# Appendix: Charge pumped per cycle by the Meyer model

**Conventions.** The device is an n-channel transistor with a long channel, constant mobility $\mu$, total oxide capacitance $C$ and channel length $L$. Its threshold $V_T$ is the same at every point of the channel, so the depletion charge is constant and is dropped. The overdrives at the two channel ends are

$$u=\max(V_{GS}-V_T,\,0),\qquad w=\max(V_{GD}-V_T,\,0).$$

A pinched-off end therefore has overdrive zero. Branch currents of the Meyer model are positive when they flow from the gate to the source or from the gate to the drain. Terminal currents are positive into the device. Loops are drawn with $V_{GS}$ on the horizontal axis and $V_{GD}$ on the vertical axis, and "counterclockwise" refers to these axes. Constant overlap capacitances are left out, because $\oint C_0\,dV=0$ for each of them.

## Problem 1. The gate charge

*Find the gate charge $Q_G(u,w)$ that balances the channel charge in the stationary state.*

**Solution.** Let $x$ run from the source ($x=0$) to the drain ($x=L$), and let $v(x)$ be the local overdrive, with $v(0)=u$ and $v(L)=w$. The channel charge per length is $-(C/L)\,v$. The channel potential equals $V_G-V_T-v$, so the field along $x$ is $dv/dx$, and the current in the direction of $+x$ is

$$I=\mu\frac{C}{L}\,v\,\frac{dv}{dx}.$$

In the stationary state $I$ does not depend on $x$. Hence $v^2$ is linear in $x$:

$$v^2=u^2-(u^2-w^2)\frac{x}{L},\qquad dx=\frac{2L\,v\,dv}{w^2-u^2}\quad(u\neq w).$$

The gate carries the opposite of the channel charge:

$$Q_G=\frac{C}{L}\int_0^L v\,dx=\frac{2C}{w^2-u^2}\int_u^w v^2\,dv=\frac{2C}{3}\,\frac{w^3-u^3}{w^2-u^2}.$$

Cancelling the factor $w-u$ gives

$$Q_G=\frac{2C}{3}\,\frac{u^2+uw+w^2}{u+w}.$$

For $u=w$ the formula yields $Cu$, the charge of a uniform channel. For $w=0$ it yields $\tfrac23Cu$, the charge in saturation. Since $0\le Q_G\le\tfrac23C(u+w)$, the charge tends to zero at $u=w=0$, and $Q_G$ is continuous over the whole voltage plane.

## Problem 2. The two Meyer capacitances

*The Meyer model places a capacitance $C_{gs}=\partial Q_G/\partial V_{GS}$ between gate and source and a capacitance $C_{gd}=\partial Q_G/\partial V_{GD}$ between gate and drain. Find both, and find how $C_{gs}$ depends on $V_{GD}$.*

**Solution.** With both ends above threshold, $du=dV_{GS}$ and $dw=dV_{GD}$. The quotient rule gives

$$\frac{\partial}{\partial u}\,\frac{u^2+uw+w^2}{u+w}=\frac{(2u+w)(u+w)-(u^2+uw+w^2)}{(u+w)^2}=\frac{u^2+2uw}{(u+w)^2}.$$

The numerator is $(u+w)^2-w^2$. Together with the exchange of $u$ and $w$ this means

$$C_{gs}=\frac{2C}{3}\left[1-\frac{w^2}{(u+w)^2}\right],\qquad C_{gd}=\frac{2C}{3}\left[1-\frac{u^2}{(u+w)^2}\right].$$

At $u=w$ each capacitance is $C/2$. At $w=0$ and $u>0$ the source capacitance is $\tfrac23C$ and the drain capacitance is zero.

Differentiating once more,

$$\frac{\partial C_{gs}}{\partial V_{GD}}=-\frac{2C}{3}\left[\frac{2w}{(u+w)^2}-\frac{2w^2}{(u+w)^3}\right]=-\frac{4C}{3}\,\frac{uw}{(u+w)^3}.$$

This is symmetric in $u$ and $w$, so it also equals $\partial C_{gd}/\partial V_{GS}$, as it must for two derivatives of one function $Q_G$.

If an end is below threshold, its overdrive stays at zero and its capacitance vanishes. In every region, therefore,

$$C_{gs}\,dV_{GS}=C_{gs}(u,w)\,du,\qquad C_{gd}\,dV_{GD}=C_{gd}(u,w)\,dw,$$

with the formulas above on the right. A path in the voltage plane can thus be replaced by its clipped image in the quadrant $u\ge0$, $w\ge0$. The cross derivative is zero wherever one end is below threshold.

## Problem 3. The charge passed round a loop

*The voltages run once round a simple closed loop, counterclockwise, and enclose the region $A$. Find the charges $q_s$ and $q_d$ that pass through the source and drain capacitors, and the net charge that enters the gate.*

**Solution.** The current through the source capacitor is $C_{gs}\,dV_{GS}/dt$. Its time integral is a line integral, in which time no longer appears:

$$q_s=\oint C_{gs}\,dV_{GS}.$$

Green's theorem for a counterclockwise loop reads $\oint P\,dX=-\iint \partial P/\partial Y\,dX\,dY$. With $P=C_{gs}$, $X=V_{GS}$ and $Y=V_{GD}$,

$$q_s=-\iint_A\frac{\partial C_{gs}}{\partial V_{GD}}\,dV_{GS}\,dV_{GD}=\frac{4C}{3}\iint_{A^+}\frac{uw}{(u+w)^3}\,du\,dw .$$

Here $A^+$ is the part of $A$ in which both ends are above threshold.

Two points need care. First, the loop may leave the quadrant. Clipping moves the outside points of the loop to the edge of the quadrant without crossing its interior, so each interior point is encircled as often as before. Second, the clipped loop may touch the corner $u=w=0$, where $C_{gs}$ has no limit. There the integrand is bounded by $1/[4(u+w)]$, which is integrable in the plane. A cut around the corner along an arc of radius $\varepsilon$ changes the line integral by at most a multiple of $C\varepsilon$, because $C_{gs}\le\tfrac23C$. Both effects vanish as $\varepsilon\to0$, and the formula stands.

For the gate, both branches add up to the differential of a single-valued function:

$$q_s+q_d=\oint\left(C_{gs}\,dV_{GS}+C_{gd}\,dV_{GD}\right)=\oint dQ_G=0 .$$

Hence $q_d=-q_s$. A counterclockwise loop carries the charge $q_s$ from the drain through the gate node to the source, and a clockwise loop carries it back. The integrand is positive inside the quadrant, so $q_s>0$ for every counterclockwise loop whose $A^+$ has non-zero area.

The consequence for charge conservation can now be stated. The currents into the three terminals add up to zero at each instant, so the device as a whole gains no charge. But if a source charge $Q_S(V_{GS},V_{GD})$ with $dQ_S=-C_{gs}\,dV_{GS}$ existed, its change round the loop would be zero. Since $q_s\ne0$, no such function exists, and the same holds for the drain. In this sense the Meyer model does not conserve the source and drain charges, although it conserves the gate charge.

## Problem 4. Small sinusoidal loops

*Both ends are above threshold at the bias $(u_0,w_0)$. Small signals $a\cos\theta$ and $b\cos(\theta-\varphi)$ are added to $V_{GS}$ and $V_{GD}$, where $\theta$ grows by $2\pi$ per cycle. Find $q_s$ to leading order in the amplitudes.*

**Solution.** The loop is an ellipse with the signed area

$$\oint X\,dY=-ab\int_0^{2\pi}\cos\theta\,\sin(\theta-\varphi)\,d\theta=\pi ab\sin\varphi ,$$

which is positive for a counterclockwise run. The ellipse is symmetric about its centre. When the integrand of Problem 3 is expanded about the bias point, its linear terms therefore integrate to zero. What remains is

$$q_s=\frac{4\pi C}{3}\,\frac{u_0w_0}{(u_0+w_0)^3}\,ab\sin\varphi ,$$

with a correction of fourth order in the amplitudes.

The charge is of second order in the signals, so a model linearised at the bias point, with fixed capacitances, gives none. It vanishes if the two signals are in phase or in antiphase, because the ellipse then collapses to a line that is traced forth and back. For a given sum $u_0+w_0$ the product $u_0w_0$ is largest at $u_0=w_0$. There, at zero drain-source bias, the charge is $\pi C\,ab\sin\varphi/(6u_0)$.

## Problem 5. What the channel itself requires

*Use charge conservation along the channel to find the source current for voltages that vary in time. Decide whether the charge $q_s$ belongs to the transistor or to the Meyer model.*

**Solution.** Let $\lambda(x,t)=-(C/L)\,v(x,t)$ be the channel charge per length. Conservation requires $\partial I/\partial x=-\partial\lambda/\partial t$. The current into the source terminal is $i_S=I(0,t)$, so

$$I(x,t)=i_S-\int_0^x\frac{\partial\lambda}{\partial t}(x',t)\,dx'.$$

Average this over the channel. On the left, the expression for $I$ from Problem 1, now with a partial derivative, integrates directly:

$$\frac1L\int_0^L I\,dx=\frac{\mu C}{L^2}\int_0^L v\,\frac{\partial v}{\partial x}\,dx=-\frac{\mu C}{2L^2}\,(u^2-w^2)\equiv-I_{dc}(u,w).$$

Here $I_{dc}$ is the stationary current from drain to source at the instantaneous voltages. On the right, exchanging the order of the two integrations turns the double integral into one with the weight $1-x/L$. The result is

$$i_S=-I_{dc}(u,w)+\frac{dQ_S}{dt},\qquad Q_S=\int_0^L\left(1-\frac xL\right)\lambda\,dx .$$

This is the Ward–Dutton partition of the channel charge. In a periodic state $\lambda(x,t)$ returns to its value after each cycle, and so does $Q_S$. The source current integrated over a cycle is therefore

$$\oint i_S\,dt=-\oint I_{dc}\,dt .$$

The Meyer model replaces $dQ_S/dt$ by $-C_{gs}\,dV_{GS}/dt$ and obtains

$$\oint i_S\,dt=-\oint I_{dc}\,dt-q_s .$$

The two results differ by $q_s$. Within the premises of this appendix the pumped charge is thus an error of the Meyer model. It depends on the path in the voltage plane and not on the speed along it, so slower edges on the same path leave it unchanged.

## Problem 6. The triangular loop

*The clipped loop runs counterclockwise round the triangle with the corners $(0,0)$, $(U,0)$ and $(U,U)$ in the $(u,w)$ plane. Find $q_s$ from the area integral, and confirm it from the line integrals of both branches.*

**Solution.** Put $w=tu$ with $0\le t\le1$, so that $du\,dw=u\,du\,dt$. The integrand then depends on $t$ alone:

$$q_s=\frac{4C}{3}\int_0^U du\int_0^1\frac{t}{(1+t)^3}\,dt .$$

With $t=(1+t)-1$ the inner integral is

$$\int_0^1\left[\frac1{(1+t)^2}-\frac1{(1+t)^3}\right]dt=\frac12-\frac38=\frac18 .$$

Therefore

$$q_s=\frac{CU}{6}.$$

The line integral takes the sides one by one.

| Side | Source branch | Drain branch |
|---|---|---|
| $(0,0)\to(U,0)$ | $+\tfrac23CU$ | $0$ |
| $(U,0)\to(U,U)$ | $0$ | $+\tfrac13CU$ |
| $(U,U)\to(0,0)$ | $-\tfrac12CU$ | $-\tfrac12CU$ |
| Sum | $+\tfrac16CU$ | $-\tfrac16CU$ |

On the first side $C_{gs}=\tfrac23C$. On the second side $u$ is fixed, and the drain branch passes $Q_G(U,U)-Q_G(U,0)=CU-\tfrac23CU$. On the diagonal both capacitances are $C/2$. The sums agree with the area integral and with $q_s+q_d=0$.

The table also shows where the charge comes from. The source capacitor takes up $\tfrac23CU$ while the channel is saturated at the drain end, and it returns $\tfrac12CU$ while the channel is uniform.

## Problem 7. Edge order in a voltage doubler

*The input switch of a charge-pump voltage doubler connects the supply $V_{in}$ (source terminal) to the top plate X of the flying capacitor (drain terminal). Node X and the gate each swing between $V_{in}$ and $2V_{in}$, with $V_{in}>V_T>0$. The switch is on with the gate high and X low, and off with the gate low and X high. The two nodes switch one after the other. Find the charge that the Meyer capacitors carry from the supply to X per cycle, for each order of the edges.*

**Solution.** Let $U=V_{in}-V_T$. The four combinations of levels have these clipped overdrives:

| Gate | X | $V_{GS}$ | $V_{GD}$ | $(u,w)$ |
|---|---|---|---|---|
| high | low | $V_{in}$ | $V_{in}$ | $(U,U)$ |
| high | high | $V_{in}$ | $0$ | $(U,0)$ |
| low | high | $0$ | $-V_{in}$ | $(0,0)$ |
| low | low | $0$ | $0$ | $(0,0)$ |

There are two routes between on and off. If both nodes are high in between, the clipped path follows the sides $(U,U)$–$(U,0)$–$(0,0)$. If both are low in between, it follows the diagonal. A cycle that uses the same route both ways encloses no area and pumps nothing. A cycle that uses different routes encloses the triangle of Problem 6.

Suppose X leads at both transitions. At turn-off X rises while the gate is still high, which selects the sides. At turn-on X falls before the gate rises, which selects the diagonal. The loop is clockwise, so $q_s=-CU/6$. The charge flows from the supply through the gate node to X, and its amount is

$$q_M=\frac{C\,(V_{in}-V_T)}{6}.$$

If the gate leads at both transitions, the loop and the sign are reversed.

| Turn-off: first edge | Turn-on: first edge | Charge from supply to X |
|---|---|---|
| gate falls | X falls | $0$ |
| X rises | X falls | $+q_M$ |
| gate falls | gate rises | $-q_M$ |
| X rises | gate rises | $0$ |

The first row is break-before-make timing. With it, the Meyer error in the cycle charge vanishes for this switch.

## Problem 8. The doubler under load

*The doubler runs from 1.8 V at 10 MHz and delivers a mean load current of 20 μA. The input switch is 100 μm wide and 2 μm long. As a model, an oxide capacitance of 4 fF/μm² and a threshold of 0.5 V are assumed. The output switch is ideal, and the droop of the capacitors is left out of the waveforms. Find the Meyer charge and its effect on the conduction charge of the input switch.*

**Solution.** The total oxide capacitance is 0.800 pF and the overdrive $U$ is 1.30 V. With X leading, the Meyer capacitors carry

$$q_M=\frac{CU}{6}$$

equal to 0.173 pC per cycle, from the supply to X. At the clock frequency $f$ this is a mean current $fq_M$ of 1.73 μA.

In the periodic state the flying capacitor gains no charge over a cycle. The charge that reaches X through the input switch therefore equals the charge $q_L=I_L/f$ that leaves it for the load, which is 2 pC. By Problem 5 all of it must be conducted along the channel. The Meyer model splits it into a conducted part $q_c$ and a pumped part:

$$q_c=q_L\mp q_M ,$$

with the upper sign if X leads and the lower sign if the gate leads.

| Timing | Pumped charge (pC) | Conducted charge (pC) |
|---|---|---|
| Break-before-make | 0 | 2 |
| X leads | +0.173 | 1.83 |
| Gate leads | −0.173 | 2.17 |

The conducted charge is wrong by 8.67 % of the load charge in the last two rows, with opposite signs. The conducted charge is a net value: it includes what flows back from X to the supply while both nodes are high.

The relative error is

$$\frac{q_M}{q_L}=\frac{f\,C\,(V_{in}-V_T)}{6\,I_L}.$$

It grows as the load becomes lighter. With X leading and a load current of 1.73 μA, the model would supply the load with no net conduction through the input switch at all. The error also grows with channel length. At a fixed ratio of width to length, and hence a fixed channel conductance at given overdrives, $C$ is proportional to $L^2$, and so is the pumped charge.

Compared with break-before-make timing, the Meyer model conducts too little charge through the input switch if X leads and too much if the gate leads. The figure shows the ratio $q_c/q_L$ against the load current, with $V_{in}$ = 1.8 V, $V_T$ = 0.5 V, $f$ = 10 MHz and $C$ = 0.800 pF held fixed. The curves spread apart towards light loads, and the one for X leading passes through zero at the marked current $fq_M$, below which the net conduction is reversed.

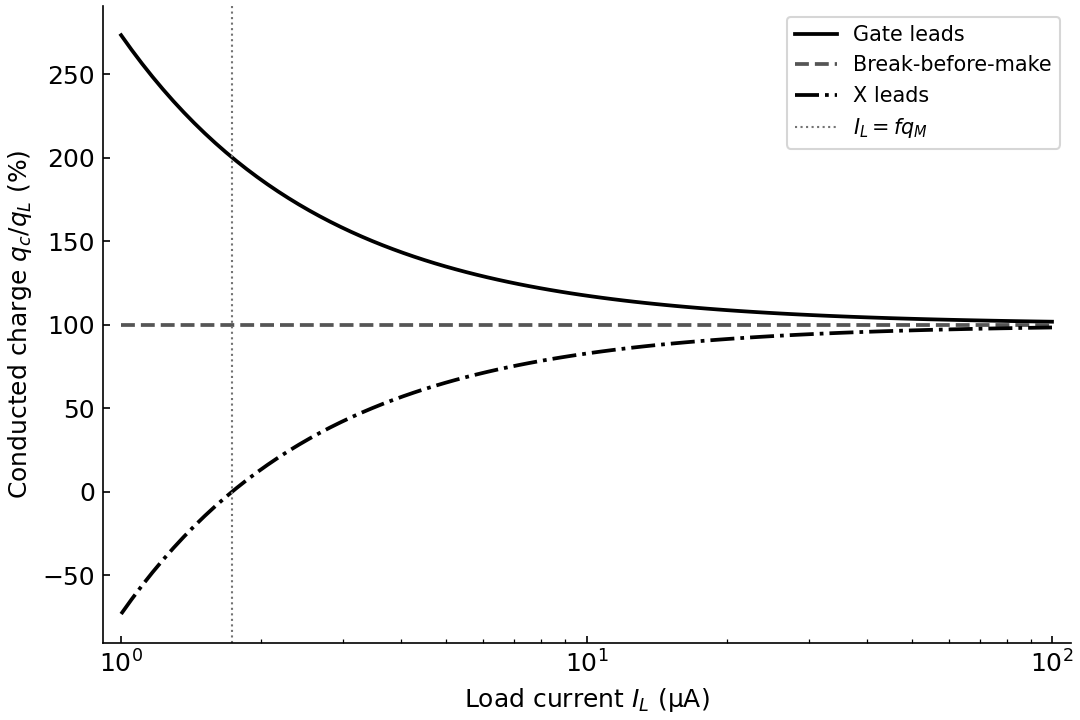

